# One electron, carried from an atom into a bond

An electron sits in the 1s orbital of a hydrogen atom, and a bare proton stands nearby. Let the electron pass through three shapes, all built from the two undistorted 1s orbitals, one on each proton. The middle shape is a step in the accounting, not a state in which the ion H₂⁺ is found.

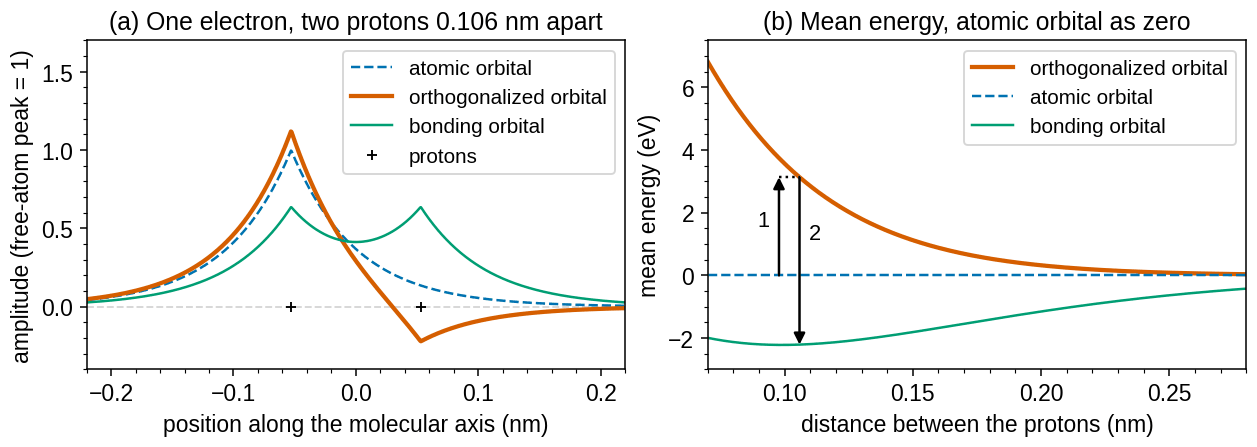

**The start.** The dashed curve in panel (a) peaks at the left proton, but its tail reaches the right one. There it overlaps the 1s orbital of that proton. Call the overlap integral $s$.

**Making room.** Many bonding models want orbitals that do not overlap in this sense: the product of the two, summed over space, must vanish. Two positive functions cannot achieve that, so at least one must change sign. Here the protons are treated alike: the two new orbitals are mirror images, so both change sign. Follow the orange curve rightwards from its peak to find where. To get there it falls more steeply than the dashed curve, and a steeper wave carries more kinetic energy. The higher peak at the home proton wins back some attraction, but not enough. Arrow 1 in panel (b) is the net price.

**Sharing.** Now let the electron spread evenly over both protons. The teal curve only sags between them, so with these fixed orbital shapes its kinetic energy falls below that of the dashed one. Arrow 2 is the whole drop from the orthogonalized orbital.

**What links the arrows.** Let $\varepsilon$ be the mean energy of either atomic orbital with both protons present, $h$ the energy matrix element between the two orbitals, and $\beta=h-s\varepsilon$, which is negative here. Measured from $\varepsilon$, the bonding level lies at $\beta/(1+s)$ and the antibonding level at $-\beta/(1-s)$. The orthogonalized orbital is an equal mixture of both, so its energy is midway:

$$\text{rise}=\frac{-s\beta}{1-s^2},\qquad \text{drop}=\frac{-\beta}{1-s^2}.$$

Their ratio is $s$. Divide the length of arrow 1 by that of arrow 2, and you have measured the overlap from energies alone: a little under 0.6.

Repeat this at 0.20 nm, using the heights of the solid curves. The rise is about 0.3 eV and the drop about 1.5 eV, so $s\approx0.2$. The price contains an extra factor $s$, which is why the orange curve dies out sooner than the teal one.

At the left edge the teal curve turns upward: as the protons approach, the two orbitals become alike, and combining them gains less. Its minimum is not the bond length, because the proton repulsion is left out and the zero itself shifts with distance.

**If both orbitals were full.** Four electrons would fill the bonding and antibonding levels alike. Their average is the orange curve, so arrow 2 is no longer available. Each electron pays arrow 1 and gets nothing back: this is the overlap repulsion between closed shells.